# Net Brillouin amplification with two-photon and free-carrier loss

**Result.** Let a Stokes wave see Brillouin gain $GP$, linear loss $\alpha$, two-photon loss $2\beta P$ and free-carrier loss $\gamma P^2$ at local pump power $P$. With $\alpha,\gamma>0$, some pump power gives net gain if and only if

$$G-2\beta>2\sqrt{\alpha\gamma}.$$

The net gain per length is then largest at $P_*=(G-2\beta)/(2\gamma)$.

## 1. Premises and conventions

- Pump and Stokes are two single lines in the same scalar guided mode. No anti-Stokes line is present. They may travel in the same or in opposite directions.
- $P$ and $P_s$ are the pump and Stokes powers. The coordinate $\zeta$ runs along the Stokes direction, $z$ along the pump direction. All loss and gain coefficients refer to power, not amplitude.
- The Stokes wave is weak: its equation is kept to first order in $P_s$.
- The Brillouin interaction adds $+GPP_s$ to $dP_s/d\zeta$, with $G$ independent of $P$.
- Two-photon absorption is instantaneous and has the same coefficient $\beta$ at both lines. A single wave of power $P$ loses $\beta P^2$ per length.
- Each absorbed photon pair creates one electron-hole pair. Carriers fill the core area $A$ uniformly, do not move along the guide, and decay with lifetime $\tau$. Their density follows the generation rate averaged over the pump-Stokes beat.
- A pair density $N$ adds the modal loss $\sigma N$, where $\sigma$ is the sum of the electron and hole cross-sections.
- Both lines have the same $\alpha$, the same $\sigma$ and, in the carrier balance, the same photon energy $\hbar\omega$. There is no other loss.

Units: $\alpha$ in 1/m; $G$ and $\beta$ in 1/(m W); $\gamma$ in 1/(m W²).

## 2. Why the Stokes wave loses $2\beta P$

Normalise the field so that its squared modulus is power. Write

$$a=u+v\,e^{i\theta},\qquad u^2=P,\quad v^2=P_s,$$

with $u,v$ real and positive. The phase $\theta$ contains the frequency difference, the wavevector difference and any constant relative phase.

Two-photon absorption drives the amplitudes with $-\tfrac{\beta}{2}|a|^2a$. For one wave this gives $du/dz=-\tfrac{\beta}{2}u^3$, hence $dP/dz=2u\,du/dz=-\beta P^2$, which matches the definition of $\beta$.

The Stokes amplitude is driven by the component that varies as $e^{i\theta}$. Project it out:

$$\frac{1}{2\pi}\int_0^{2\pi}|a|^2a\,e^{-i\theta}\,d\theta
=\frac{1}{2\pi}\int_0^{2\pi}(u^2+v^2+2uv\cos\theta)(v+u\,e^{-i\theta})\,d\theta .$$

The constant terms give $(u^2+v^2)v$. The product of the two oscillating terms averages to $u^2v$. The sum is $v(v^2+2u^2)$.

To first order in $P_s$, therefore,

$$\frac{dv}{d\zeta}=-\beta u^2v,\qquad
\frac{dP_s}{d\zeta}=2v\frac{dv}{d\zeta}=-2\beta PP_s. \tag{1}$$

The factor 2 relative to the pump's own loss coefficient comes from the beat term.

**Energy check.** The total absorbed power per length is $\beta$ times the average of $|a|^4$:

$$\beta\,\langle|a|^4\rangle=\beta\,(P^2+4PP_s+P_s^2).$$

The cross term $4\beta PP_s$ is shared equally: the projection on the pump has the same form with $u$ and $v$ exchanged, so each wave loses $2\beta PP_s$ through it.

## 3. Why the carrier loss is $\gamma P^2$

The carrier loss multiplies $P_s$ in the Stokes equation. To first order in $P_s$, the density $N$ is thus needed at $P_s=0$.

1. The pump deposits $\beta P^2$ per length by two-photon absorption.
2. Each pair costs $2\hbar\omega$, so the generation rate per volume is $R_g=\beta P^2/(2\hbar\omega A)$.
3. Carriers created a time $t$ ago survive with probability $e^{-t/\tau}$. In the steady state,

$$N=R_g\int_0^\infty e^{-t/\tau}\,dt=R_g\tau=\frac{\tau\beta P^2}{2\hbar\omega A}.$$

4. The added loss is $\sigma N=\gamma P^2$, with

$$\gamma=\frac{\sigma\tau\beta}{2\hbar\omega A}. \tag{2}$$

## 4. Local gain and the condition

Add the Brillouin term, (1), the linear loss and the carrier loss. The net gain per length is

$$g(P)=\frac{1}{P_s}\frac{dP_s}{d\zeta}=MP-\alpha-\gamma P^2,\qquad M=G-2\beta. \tag{3}$$

Complete the square:

$$g(P)=\frac{M^2}{4\gamma}-\alpha-\gamma\left(P-\frac{M}{2\gamma}\right)^2. \tag{4}$$

**Case $M\le0$.** For every $P\ge0$, (3) gives $g\le-\alpha<0$. No net gain.

**Case $M>0$.** The vertex lies at a positive, hence allowed, power:

$$P_*=\frac{M}{2\gamma},\qquad g_*=\frac{M^2}{4\gamma}-\alpha. \tag{5}$$

Since $g_*$ is the maximum, net gain exists if and only if $g_*>0$, that is $M^2>4\alpha\gamma$. As $M>0$, the positive square root may be taken:

$$\boxed{G-2\beta>2\sqrt{\alpha\gamma}} \tag{6}$$

The right side is non-negative, so (6) also excludes the case $M\le0$. At equality the best the guide can do is $g=0$: transparency, not amplification.

**Amplification window.** When (6) holds, $g>0$ exactly for $P_-<P<P_+$, with

$$P_\pm=\frac{M\pm\sqrt{M^2-4\alpha\gamma}}{2\gamma}. \tag{7}$$

Below $P_-$ the linear loss prevails over the gain that remains. Above $P_+$ the carrier loss does.

**Two different optimum powers.** Divide (3) by $P$:

$$\frac{g}{P}=M-\left(\frac{\alpha}{P}+\gamma P\right).$$

The bracket has its minimum $2\sqrt{\alpha\gamma}$ at $P_g=\sqrt{\alpha/\gamma}$. This is a second proof of (6). It also shows that $P_g$ maximises net gain per watt of pump, while $P_*$ maximises net gain. From (7), $P_+P_-=\alpha/\gamma$ and $P_++P_-=M/\gamma$. So $P_g$ is the geometric mean of the window edges and $P_*$ their arithmetic mean.

**Scaled form.** Put $p=P/P_g$ and $\mu=M/(2\sqrt{\alpha\gamma})$. Then

$$\frac{g}{\alpha}=2\mu p-1-p^2,\qquad \frac{g_*}{\alpha}=\mu^2-1 .$$

One number, $\mu$, decides: net gain needs $\mu>1$.

The scaled form $g/\alpha=2\mu p-1-p^2$ is plotted against $p$ for $\mu$ fixed at 3/4, 1 and 3/2. The lowest curve stays below transparency at every pump power, and the curve for $\mu=1$ just touches it at $p=1$. Only the highest curve rises above it, between the two edges of its amplification window.

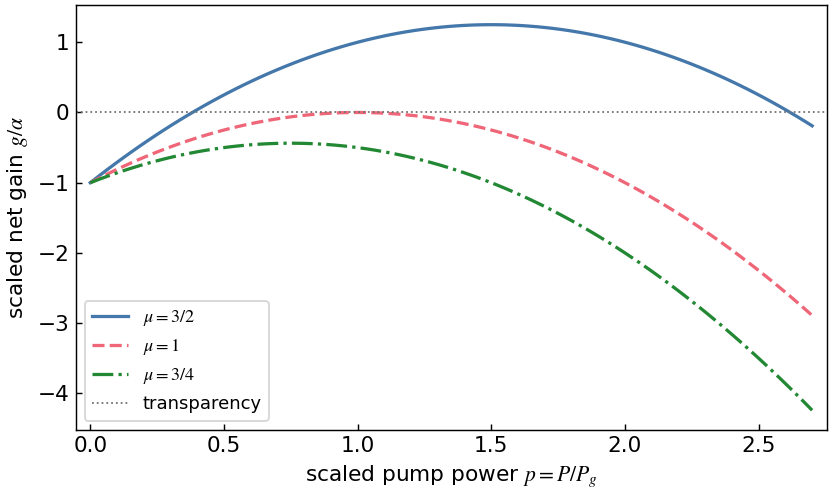

## 5. What the condition demands of the lifetime

Insert (2) into $M^2>4\alpha\gamma$, with $M>0$ and $\beta>0$, and solve for $\tau$:

$$\tau<\tau_{\max}=\frac{\hbar\omega A\,(G-2\beta)^2}{2\alpha\sigma\beta}. \tag{8}$$

If $\tau\ge\tau_{\max}$, no pump power gives net gain. More pump then cannot replace faster carrier removal.

## 6. Detuning from the Brillouin line

Add the premise that the gain line is Lorentzian with full width at half maximum $\Gamma$:

$$G(\delta)=\frac{G}{1+(2\delta/\Gamma)^2}.$$

Reset the pump to its optimum at each detuning $\delta$. Condition (6) then reads $G(\delta)>G_c$, with $G_c=2\beta+2\sqrt{\alpha\gamma}$. Solving for $\delta$ gives a band of net gain of full width

$$\Delta=\Gamma\sqrt{\frac{G}{G_c}-1}. \tag{9}$$

The band closes as $G$ falls to $G_c$.

## 7. A guide of finite length

The pump decays along the guide. At zeroth order in $P_s$,

$$\frac{dP}{dz}=-P\,D(P),\qquad D(P)=\alpha+\beta P+\gamma P^2. \tag{10}$$

Let the pump fall from $P_0$ to $P_L$. The logarithm of the total Stokes power gain is the integral of $g$ over the length, whichever way the Stokes wave travels. Change variable with (10):

$$\Lambda=\int_0^L g\,dz=\int_{P_L}^{P_0}\frac{g(P)}{P\,D(P)}\,dP. \tag{11}$$

**Same condition.** $P\,D(P)$ is positive, so the integrand has the sign of $g$. If (6) fails, $g\le0$ at every power and $\Lambda\le0$ for every length. If (6) holds, a short guide pumped inside the window has $\Lambda>0$. Hence (6) decides for finite guides too.

**Best length.** $\Lambda$ is largest when the integration covers the whole window and nothing else: $P_0=P_+$, $P_L=P_-$.

**Evaluation.** Adding $g$ and $D$ cancels $\alpha$ and $\gamma P^2$, leaving $g+D=(G-\beta)P$. Therefore

$$\frac{g}{PD}=\frac{G-\beta}{D}-\frac1P,\qquad
\Lambda_{\max}=(G-\beta)J-\ln\frac{P_+}{P_-}, \tag{12}$$

where $J=\int_{P_-}^{P_+}dP/D$. For $\beta^2<4\alpha\gamma$, set $s=\sqrt{4\alpha\gamma-\beta^2}$. Then

$$J=\frac2s\left[\arctan\frac{2\gamma P_++\beta}{s}-\arctan\frac{2\gamma P_-+\beta}{s}\right]. \tag{13}$$

The length follows from $L=\int dP/(PD)$. Partial fractions give

$$\frac{1}{PD}=\frac1\alpha\left[\frac1P-\frac{2\gamma P+\beta}{2D}-\frac{\beta}{2D}\right].$$

The middle term integrates to $-\tfrac12\ln D$. At the window edges $g=0$, so $D(P_\pm)=(G-\beta)P_\pm$ and $D(P_+)/D(P_-)=P_+/P_-$. Hence

$$L_{\text{best}}=\frac{1}{2\alpha}\left[\ln\frac{P_+}{P_-}-\beta J\right]. \tag{14}$$

## 8. Illustration: germanium-core guide

**Is pair creation allowed?** The pump has a vacuum wavelength of 3600 nm, so one photon carries 0.344 eV and two carry 0.689 eV. Compiled values for germanium are a fundamental gap of 0.66 eV at 300 K (Wing 2021) and a direct gap of 0.8 eV at room temperature (Waroquiers 2013).

- One photon has less energy than the fundamental gap.
- Two photons have more, so energy conservation permits pair creation across that gap.
- Two photons have less energy than the direct gap.

The gap energies therefore give no ground for dropping the terms in $\beta$ and $\gamma$; the model keeps them.

**Model parameters.** All of the following are assumed, so the results below belong to this model guide.

| Assumed quantity | Value |
|---|---|
| core width | 2000 nm |
| core height | 1000 nm |
| linear loss | 1 dB/cm |
| Brillouin coefficient $G$ | 200 1/(m W) |
| two-photon coefficient $\beta$ | 5 1/(m W) |
| cross-section $\sigma$ | 0.01 nm² |
| carrier lifetime $\tau$ | 1 ns |

**Coefficients.** A loss in dB per length is converted by the factor $\ln(10)/10$, which gives $\alpha=$ 23.0 1/m. Equation (2) gives $\gamma=$ 227 1/(m W²).

**Test of (6).** The left side is $G-2\beta=$ 190 1/(m W). The right side is $2\sqrt{\alpha\gamma}=$ 144 1/(m W). The condition is met, with $\mu=$ 1.32.

| Result | Value |
|---|---|
| window edge $P_-$ | 0.147 W |
| best power per watt, $P_g$ | 0.319 W |
| largest net gain at $P_*$ | 0.419 W |
| window edge $P_+$ | 0.692 W |
| net gain $g_*$ | 16.8 1/m, or 0.730 dB/cm |
| lifetime limit $\tau_{\max}$ | 1.73 ns |
| net-gain band $\Delta/\Gamma$ | 0.543 |
| best length $L_{\text{best}}$ | 3.26 cm |
| total gain at that length | 1.31 dB |

The lifetime limit is less than twice the assumed lifetime. Doubling $\tau$ with all else fixed would thus remove net gain at every pump power and every length.